# The Butler equation in closed form for an ideal binary solder

A molten binary solder whose components mix ideally and occupy the same molar surface area $A$ has a surface tension $\gamma$ that obeys

$$\exp\left(-\frac{\gamma A}{RT}\right)=x_1\exp\left(-\frac{\gamma_1 A}{RT}\right)+x_2\exp\left(-\frac{\gamma_2 A}{RT}\right).$$

Here $x_1$ and $x_2$ are the mole fractions in the bulk, $\gamma_1$ and $\gamma_2$ are the surface tensions of the pure liquids, $R$ is the gas constant and $T$ is the absolute temperature. The surface of such a solder is richer than its bulk in the component of lower surface tension. Both statements follow from minimising the Gibbs energy of a liquid that is divided into a bulk and a surface layer one atom thick.

## 1. Premises and conventions

The result holds under five premises.

1. **One closed liquid at equilibrium.** Components 1 and 2 form a single liquid phase at uniform temperature $T$ and pressure $p$. Their total amounts $n_1$ and $n_2$ are fixed: nothing evaporates, precipitates or reacts with a pad.
2. **A clean surface.** The liquid faces a gas that neither dissolves nor adsorbs, and it carries no oxide or flux film. The surface is treated as flat, so curvature does not enter the Gibbs energy.
3. **A monolayer.** The liquid consists of a bulk (superscript $b$) and a single outer layer of atoms (superscript $s$). Each part has a uniform composition, atoms pass freely between them, and their Gibbs energies add.
4. **Equal molar areas.** A mole of either component covers the same area $A$ in the monolayer. This area is independent of composition and of the size of the surface.
5. **Ideal mixing.** The bulk and the monolayer are each an ideal solution, with no enthalpy of mixing and with the entropy of random mixing.

The bulk contains the amounts $n_i^b$ and the monolayer the amounts $n_i^s$, where $i$ is 1 or 2 and $n_i=n_i^b+n_i^s$. The totals of the two parts are $n^b=n_1^b+n_2^b$ and $n^s=n_1^s+n_2^s$. Mole fractions are written $x_i=n_i^b/n^b$ in the bulk and $y_i=n_i^s/n^s$ in the monolayer, so that $x_1+x_2=1$ and $y_1+y_2=1$. Both components are present unless a pure liquid is named.

The tension $\gamma_i$ belongs to pure *liquid* $i$ at the temperature and pressure of the alloy. If pure $i$ would be solid there, $\gamma_i$ refers to its supercooled liquid. Surface tension is an energy per area, and 1 mN/m equals 1 mJ/m². All logarithms are natural.

## 2. The Gibbs energy of bulk and monolayer

By premise 4, the surface area $\Omega$ fixes the total amount of material in the monolayer:

$$\Omega=A\,(n_1^s+n_2^s). \tag{1}$$

Let $g_i^b$ be the molar Gibbs energy of pure liquid $i$ in the bulk, and $g_i^s$ its molar Gibbs energy in a pure monolayer. Both are constants at fixed $T$ and $p$. Premises 3 and 5 then give the Gibbs energy of the whole liquid as the sum of two ideal solutions:

$$G=\sum_i n_i^b\left(g_i^b+RT\ln x_i\right)+\sum_i n_i^s\left(g_i^s+RT\ln y_i\right). \tag{2}$$

The cost of having a surface is contained in the difference between $g_i^s$ and $g_i^b$, so Eq. (2) needs no separate area term. The surface tension is defined as the reversible work per unit of new area,

$$\gamma=\left(\frac{\partial G}{\partial\Omega}\right)_{T,p,n_1,n_2}, \tag{3}$$

where the liquid stays in internal equilibrium while the area changes.

To differentiate Eq. (2), write the bulk mixing sum in terms of amounts:

$$\sum_i n_i^b\ln x_i=n_1^b\ln n_1^b+n_2^b\ln n_2^b-n^b\ln n^b.$$

Its derivative with respect to $n_i^b$ is $(\ln n_i^b+1)-(\ln n^b+1)=\ln x_i$. The monolayer sum has the same form and gives $\ln y_i$. The partial molar Gibbs energies are therefore

$$\mu_i^b\equiv\frac{\partial G}{\partial n_i^b}=g_i^b+RT\ln x_i,\qquad \bar G_i^s\equiv\frac{\partial G}{\partial n_i^s}=g_i^s+RT\ln y_i. \tag{4}$$

The first is the chemical potential of component $i$ in the bulk. The second has a symbol of its own because, by Eq. (1), adding an atom to the monolayer also enlarges the surface.

The liquid is closed, so whatever enters the monolayer leaves the bulk: $dn_i^b=-dn_i^s$. Any transfer at fixed $T$ and $p$ thus changes the Gibbs energy by

$$dG=\left(\bar G_1^s-\mu_1^b\right)dn_1^s+\left(\bar G_2^s-\mu_2^b\right)dn_2^s. \tag{5}$$

Two independent transfers are possible. One exchanges atoms at fixed area and determines the surface composition. The other changes the area and determines the surface tension.

## 3. Exchange at fixed area

At fixed $\Omega$, Eq. (1) requires that each atom entering the monolayer displace one atom from it. Let an amount $d\xi$ of component 1 enter while the same amount of component 2 leaves, so that $dn_1^s=d\xi$ and $dn_2^s=-d\xi$. Equations (4) and (5) give

$$\frac{dG}{d\xi}=(g_1^s-g_1^b)-(g_2^s-g_2^b)+RT\ln\frac{n_1^s\,n_2^b}{n_2^s\,n_1^b}. \tag{6}$$

The totals $n^s$ and $n^b$ have cancelled from the logarithm. As $\xi$ grows, $n_1^s$ and $n_2^b$ increase while $n_2^s$ and $n_1^b$ decrease, all at unit rate. A second differentiation therefore gives

$$\frac{d^2G}{d\xi^2}=RT\left(\frac1{n_1^s}+\frac1{n_2^s}+\frac1{n_1^b}+\frac1{n_2^b}\right)>0. \tag{7}$$

At the lower end of the range of $\xi$, an amount in the numerator of Eq. (6) vanishes and the slope tends to $-\infty$. At the upper end, an amount in the denominator vanishes and the slope tends to $+\infty$. By Eq. (7) the slope rises steadily in between, so it passes through zero once. The liquid has a single equilibrium state at each area, and that state is a minimum of $G$.

At this minimum the two brackets in Eq. (5) are equal. Call their common value $\Lambda$:

$$\bar G_1^s-\mu_1^b=\bar G_2^s-\mu_2^b\equiv\Lambda. \tag{8}$$

In equilibrium it costs the same Gibbs energy to bring a mole of either component from the bulk to the surface.

## 4. A change of area and the surface chemical potential

Now enlarge the surface by $d\Omega$ while the liquid stays in equilibrium. The monolayer takes up amounts $dn_1^s$ and $dn_2^s$. Their separate values are not needed, because Eq. (8) gives both the same coefficient in Eq. (5). With Eq. (1),

$$dG=\Lambda\,(dn_1^s+dn_2^s)=\frac{\Lambda}{A}\,d\Omega.$$

Comparison with the definition in Eq. (3) identifies $\Lambda=\gamma A$. For each component, then,

$$\bar G_i^s-\mu_i^b=\gamma A. \tag{9}$$

The product $\gamma A$ is the work needed to create the area that one mole covers. Define the chemical potential in the surface layer as the partial molar Gibbs energy less this work:

$$\mu_i^s\equiv g_i^s+RT\ln y_i-\gamma A. \tag{10}$$

Equation (9) then reads $\mu_i^s=\mu_i^b$: each component has the same chemical potential in the surface layer as in the bulk. The term $-\gamma A$ is essential to this statement. By Eq. (9), equating $\bar G_i^s$ itself to $\mu_i^b$ would force the surface tension to be zero.

## 5. The Butler equations

The constants $g_i^s$ and $g_i^b$ can be eliminated in favour of the tensions of the pure liquids. For pure liquid $i$ the logarithms in Eq. (2) vanish. The monolayer holds the amount $\Omega/A$ and the bulk holds the remainder, so

$$G=n_i\,g_i^b+\left(g_i^s-g_i^b\right)\frac{\Omega}{A}.$$

Applying Eq. (3) to this expression gives

$$\gamma_i A=g_i^s-g_i^b. \tag{11}$$

For the alloy, write out $\mu_i^s=\mu_i^b$ with Eqs. (4) and (10):

$$g_i^s+RT\ln y_i-\gamma A=g_i^b+RT\ln x_i.$$

Replace $g_i^s-g_i^b$ by $\gamma_iA$ and divide by $A$. The result is the pair of Butler equations for an ideal solution:

$$\gamma=\gamma_1+\frac{RT}{A}\ln\frac{y_1}{x_1}=\gamma_2+\frac{RT}{A}\ln\frac{y_2}{x_2}. \tag{12}$$

The surface composition adjusts until the two expressions give the same tension. Together with $y_1+y_2=1$, they are three equations for the three unknowns $\gamma$, $y_1$ and $y_2$ at a given bulk composition.

## 6. The closed form

Solve each Butler equation for its surface mole fraction:

$$y_i=x_i\exp\left(\frac{\gamma A}{RT}\right)\exp\left(-\frac{\gamma_i A}{RT}\right). \tag{13}$$

Because the two components have the same molar area, the factor that contains the unknown $\gamma$ is the same for both. It can be taken outside the sum $y_1+y_2=1$:

$$1=\exp\left(\frac{\gamma A}{RT}\right)\left[x_1\exp\left(-\frac{\gamma_1A}{RT}\right)+x_2\exp\left(-\frac{\gamma_2A}{RT}\right)\right].$$

Dividing by that factor gives the closed form:

$$\boxed{\exp\left(-\frac{\gamma A}{RT}\right)=x_1\exp\left(-\frac{\gamma_1A}{RT}\right)+x_2\exp\left(-\frac{\gamma_2A}{RT}\right)} \tag{14}$$

The quantity that is linear in bulk composition is the Boltzmann factor of the molar surface work. Equation (14) returns $\gamma_1$ at $x_1=1$ and $\gamma_2$ at $x_2=1$. If the two pure tensions are equal, it returns their common value at every composition.

Two abbreviations shorten the remaining steps. They are a thermal tension $\gamma_T$ and a dimensionless segregation coefficient $K$:

$$\gamma_T=\frac{RT}{A},\qquad K=\exp\left(\frac{\gamma_2-\gamma_1}{\gamma_T}\right). \tag{15}$$

Take the factor $\exp(-\gamma_1/\gamma_T)$ out of the right side of Eq. (14), which leaves $x_1+x_2/K$, and take the logarithm:

$$\gamma=\gamma_1-\gamma_T\ln\left(x_1+\frac{x_2}{K}\right). \tag{16}$$

From here on the components are labelled so that $\gamma_1<\gamma_2$. Component 1 is the low-tension component, and $K>1$.

## 7. The low-tension component segregates

Divide Eq. (13) for component 1 by Eq. (13) for component 2. The alloy tension cancels, leaving

$$\frac{y_1}{y_2}=K\,\frac{x_1}{x_2}. \tag{17}$$

The ratio of the components in the surface is $K$ times their ratio in the bulk. With $y_1+y_2=1$, the separate fractions are

$$y_1=\frac{Kx_1}{Kx_1+x_2},\qquad y_2=\frac{x_2}{Kx_1+x_2}. \tag{18}$$

Subtract $x_1$ from the first of these. The numerator becomes $x_1(K-Kx_1-x_2)$, and $1-x_1=x_2$ turns it into $(K-1)x_1x_2$:

$$y_1-x_1=\frac{(K-1)\,x_1x_2}{Kx_1+x_2}>0. \tag{19}$$

Every factor is positive, so the surface is enriched in the low-tension component at every alloy composition. This holds whether that component is the majority or the minority. As a dilute solute ($x_1\to0$) it is enriched by the factor $y_1/x_1\to K$. A dilute high-tension solute ($x_2\to0$) is depleted, with $y_2/x_2\to1/K$.

The strength of the effect is set by the ratio of $(\gamma_2-\gamma_1)A$ to $RT$. By Eq. (11), the first is the Gibbs energy released, apart from the mixing terms, when a mole of component 1 replaces a mole of component 2 in the monolayer. The second is the scale of the mixing terms that oppose the replacement.

## 8. Consequences for the surface tension

### The alloy tension lies below the linear average

Suppose a unit area of monolayer with an arbitrary trial composition $u_1,u_2$ is built from a bulk reservoir of fixed composition. It contains $u_i/A$ moles of each component, and each mole costs $g_i^s+RT\ln u_i-\mu_i^b$. By Eqs. (4) and (11), the total cost is

$$\Phi(u)=\sum_i u_i\gamma_i+\gamma_T\sum_i u_i\ln\frac{u_i}{x_i}. \tag{20}$$

The first sum decreases as the layer is filled with component 1. The second is the entropic cost of making the layer differ from the bulk. Substituting $\gamma_i=\gamma-\gamma_T\ln(y_i/x_i)$ from Eq. (12) combines the two:

$$\Phi(u)=\gamma+\gamma_T\sum_i u_i\ln\frac{u_i}{y_i}. \tag{21}$$

For positive $t$, $\ln t\ge1-1/t$, with strict inequality unless $t=1$. The sum in Eq. (21) is therefore at least $\sum_i(u_i-y_i)=0$, and it is positive unless $u_i=y_i$. The surface tension is the minimum of $\Phi$, reached at the equilibrium surface composition.

An unsegregated layer, $u_i=x_i$, costs $x_1\gamma_1+x_2\gamma_2$. By Eq. (19) it is not the equilibrium layer, so

$$\gamma<\gamma_{\mathrm{lin}}\equiv x_1\gamma_1+x_2\gamma_2. \tag{22}$$

The linear average is recovered when the contrast $\delta=\ln K=(\gamma_2-\gamma_1)/\gamma_T$ is small. The argument of the logarithm in Eq. (16) is $1-x_2\delta+x_2\delta^2/2+O(\delta^3)$. Its logarithm is $-x_2\delta+(x_2-x_2^2)\delta^2/2+O(\delta^3)$, which gives

$$\gamma=\gamma_{\mathrm{lin}}-\gamma_T\left[\tfrac12x_1x_2\,\delta^2+O(\delta^3)\right]. \tag{23}$$

Segregation thus lowers the tension at second order in the contrast.

### A high-tension addition has a ceiling

For $K>1$, the quantity $x_1+x_2/K$ lies between $x_1$ and 1. Equation (16) then gives

$$0<\gamma-\gamma_1<-\gamma_T\ln x_1. \tag{24}$$

The upper bound does not contain $\gamma_2$, and it is approached as $K\to\infty$. In that limit the monolayer is pure component 1. Equation (20) shows that the remaining rise is the entropic cost of drawing pure component 1 out of a mixed bulk. However large its own tension, a given mole fraction of component 2 cannot raise the alloy tension beyond this ceiling.

### The two ends of the composition range differ

Differentiate Eq. (16) at fixed temperature, with $x_1=1-x_2$:

$$\frac{d\gamma}{dx_2}=\gamma_T\,\frac{K-1}{Kx_1+x_2}. \tag{25}$$

The slope is positive, so the tension rises monotonically from $\gamma_1$ to $\gamma_2$. It equals $\gamma_T(1-1/K)$ at $x_2=0$ and $\gamma_T(K-1)$ at $x_2=1$. Per unit mole fraction, a trace of component 1 in liquid 2 therefore lowers the tension $K$ times as much as a trace of component 2 raises that of liquid 1.

The Gibbs adsorption equation gives the same slope. At constant temperature it states that $d\gamma=-\sum_i\Gamma_i\,d\mu_i^b$, where $\Gamma_i$ is the surface excess per unit area. The excess differs from the monolayer content $y_i/A$ by a multiple of $x_i$ that depends on where the dividing surface is placed. This difference drops out, because Eq. (4) gives $\sum_i x_i\,d\mu_i^b=RT(dx_1+dx_2)=0$. Hence

$$\frac{d\gamma}{dx_2}=\frac{RT}{A}\left(\frac{y_1}{x_1}-\frac{y_2}{x_2}\right),$$

and inserting Eq. (18) reproduces Eq. (25).

### Sensitivity to the inputs

Differentiate Eq. (14) with respect to one pure tension, holding the other inputs fixed. This gives $\exp(-\gamma/\gamma_T)\,\partial\gamma/\partial\gamma_i=x_i\exp(-\gamma_i/\gamma_T)$, and by Eq. (13),

$$\frac{\partial\gamma}{\partial\gamma_i}=y_i. \tag{26}$$

An error in a pure tension enters the result weighted by that component's share of the *surface*.

Differentiating Eq. (14) with respect to $A$, and again using Eq. (13), gives $\gamma+A\,\partial\gamma/\partial A=y_1\gamma_1+y_2\gamma_2$. Since $\gamma=\Phi(y)$, Eq. (20) turns this into

$$A\frac{\partial\gamma}{\partial A}=-\gamma_T\sum_i y_i\ln\frac{y_i}{x_i}. \tag{27}$$

The sum is positive by the inequality used after Eq. (21). A larger molar area therefore lowers the alloy tension.

## 9. Applying the result to a solder ball

**Composition.** Let the alloy be specified by mass fractions $w_i$, and let the atomic masses be $m_i$. The number of atoms of each kind is proportional to $w_i/m_i$, so the overall mole fractions are

$$z_2=\frac{w_2/m_2}{w_1/m_1+w_2/m_2},\qquad z_1=1-z_2. \tag{28}$$

**Molar area.** As a geometric model, take the atoms to pack as equal spheres with centre spacing $d$. In a close-packed layer each atom occupies a rhombus of side $d$ and area $\sqrt3\,d^2/2$. With the Avogadro constant $N_A$,

$$A=\frac{\sqrt3}{2}\,N_A\,d^2. \tag{29}$$

Successive layers are separated by the height of a regular tetrahedron of edge $d$, which is $\sqrt{2/3}\,d$. The molar volume of the model is thus $V_m=\sqrt{2/3}\,A\,d$.

**Bulk and overall composition.** Equation (14) contains the bulk fractions $x_i$, which segregation shifts away from the overall fractions $z_i$. If a fraction $\varphi$ of all atoms lies in the monolayer, conservation of component 2 reads

$$z_2=(1-\varphi)\,x_2+\varphi\,y_2. \tag{30}$$

Rearranged, this is $x_2-z_2=\varphi\,(x_2-y_2)$. Since $0<y_2<x_2$, the relative shift $(x_2-z_2)/x_2$ is positive and smaller than $\varphi$. For a sphere of radius $r$ much greater than $d$, with its surface treated as locally flat,

$$\varphi=\frac{4\pi r^2/A}{4\pi r^3/(3V_m)}=\frac{3V_m}{Ar}=\sqrt6\,\frac{d}{r}. \tag{31}$$

**Contact angle.** On a smooth, rigid, homogeneous and non-reacting pad, Young's equation gives the equilibrium contact angle $\theta$, measured through the liquid, as $\gamma\cos\theta=\gamma_{SG}-\gamma_{SL}$. The two terms on the right are the solid–gas and solid–liquid interfacial energies. Add the premise that their difference is the same for the alloy as for pure liquid 1, whose contact angle is $\theta_1$. Then

$$\cos\theta=\frac{\gamma_1}{\gamma}\cos\theta_1. \tag{32}$$

Under this additional premise, an acute contact angle increases when the high-tension component is added, because $\gamma>\gamma_1$.

## 10. Numerical illustration: an ideal estimate for Sn-3.5Ag at 250 °C

Take tin as component 1 and silver as component 2, with 3.5 percent silver by mass. The temperature is 523.15 K, the atomic masses are 118.71 amu for tin and 107.87 amu for silver, and the solder forms a ball of radius 25 µm.

The alloy is represented by a model liquid that is assumed to satisfy premises 1 to 5. Its parameters are assumed round values:

- an assumed tension $\gamma_1$ = 550 mN/m for the pure tin component;
- an assumed tension $\gamma_2$ = 1000 mN/m for the liquid reference state of the silver component;
- an assumed atomic spacing $d$ = 0.3 nm for both components;
- an assumed contact angle $\theta_1$ = 30° for pure liquid 1 on a non-reacting model pad.

The tensions, surface compositions and angles below are results of this model, and they are not measured properties of the alloy.

**Step 1: bulk composition.** Equation (28) gives an overall silver mole fraction $z_2$ = 0.03838. By Eq. (31), the monolayer holds a fraction $\varphi$ = 2.9 × 10⁻⁵ of the atoms in the ball, and this number bounds the relative difference between $x_2$ and $z_2$. We therefore set $x_2$ = 0.03838 and $x_1$ = 0.96162, and evaluate the effect of this substitution in step 4.

**Step 2: area and thermal tension.** Equation (29) gives $A$ = 4.69 × 10⁴ m²/mol. With $RT$ = 4350 J/mol, the thermal tension is $\gamma_T$ = 92.67 mN/m.

**Step 3: segregation coefficient.** The pure tensions differ by 450 mN/m. The contrast is then $\delta$ = 4.856, and Eq. (15) gives $K$ = 128.5.

**Step 4: surface tension.** The silver term in Eq. (16) is $x_2/K$ = 2.99 × 10⁻⁴, and the argument of the logarithm is 0.96192. The tension rises above $\gamma_1$ by 3.60 mN/m, giving

**$\gamma$ = 553.6 mN/m.**

Solving Eq. (30) together with Eq. (18) for the bulk composition, instead of setting $x_2=z_2$, raises this value by 1.1 × 10⁻⁴ mN/m.

**Step 5: surface composition.** Equation (18) gives a silver content of 0.0311 atomic percent in the monolayer, against 3.84 atomic percent in the bulk. Silver is depleted by a factor of 124, and the surface of the model solder is 99.97 atomic percent tin.

**Step 6: check against the Butler equations.** For tin, the logarithmic term of Eq. (12) adds 3.6 mN/m to $\gamma_1$. For silver, it subtracts 446.4 mN/m from $\gamma_2$. Both components give 553.6 mN/m, as equilibrium requires.

**Step 7: dependence on the assumed values.** The ceiling of Eq. (24) is 3.63 mN/m, and the calculated rise is 99.2 percent of it. No increase in the assumed $\gamma_2$ could add more than a further 0.029 mN/m. By Eq. (26), an error in $\gamma_1$ enters the result with weight 0.9997, and an error in $\gamma_2$ with weight 3.1 × 10⁻⁴. By Eq. (27), an increase of 1 percent in $A$ lowers $\gamma$ by 0.035 mN/m to first order.

Step 7 finds the tension close to its ceiling at one composition, and the figure extends the comparison across the bulk silver fraction $x_2$, with $\gamma_1$ = 550 mN/m, $\gamma_2$ = 1000 mN/m and $\gamma_T$ = 92.67 mN/m held fixed. The closed form stays below the linear average and follows the ceiling, which does not contain $\gamma_2$, far beyond the composition of the model solder. The two separate visibly only near pure silver, where the tin fraction $x_1$ becomes comparable to $1/K$ = 0.0078.

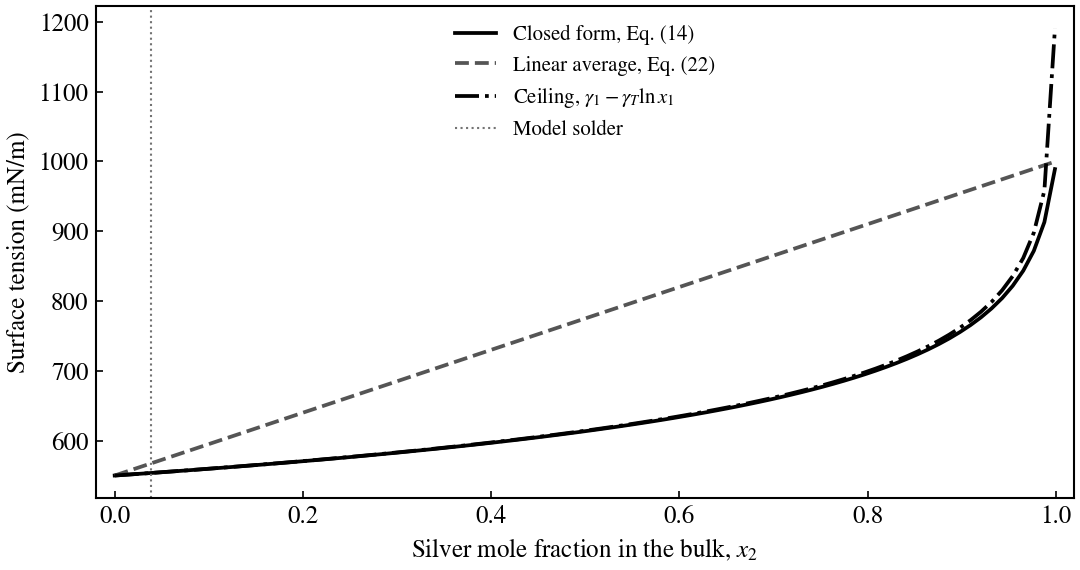

**Step 8: wetting.** The table compares the closed form with pure liquid 1 and with the linear average of Eq. (22). Each contact angle follows from Eq. (32) with the tension in the same row.

| Model surface | Silver in the monolayer (atomic percent) | Tension (mN/m) | Contact angle (degrees) |
|---|---|---|---|
| Pure liquid 1 | 0 | 550.0 | 30.0 |
| Alloy at equilibrium, Eq. (14) | 0.0311 | 553.6 | 30.6 |
| Alloy without segregation, linear average | 3.84 | 567.3 | 32.9 |

The linear average puts the rise in tension at 17.3 mN/m, which is 4.8 times the equilibrium value. With the low-tension tin component segregated to the surface, the silver addition raises the tension of the model solder by 0.65 percent and its contact angle by 0.64°.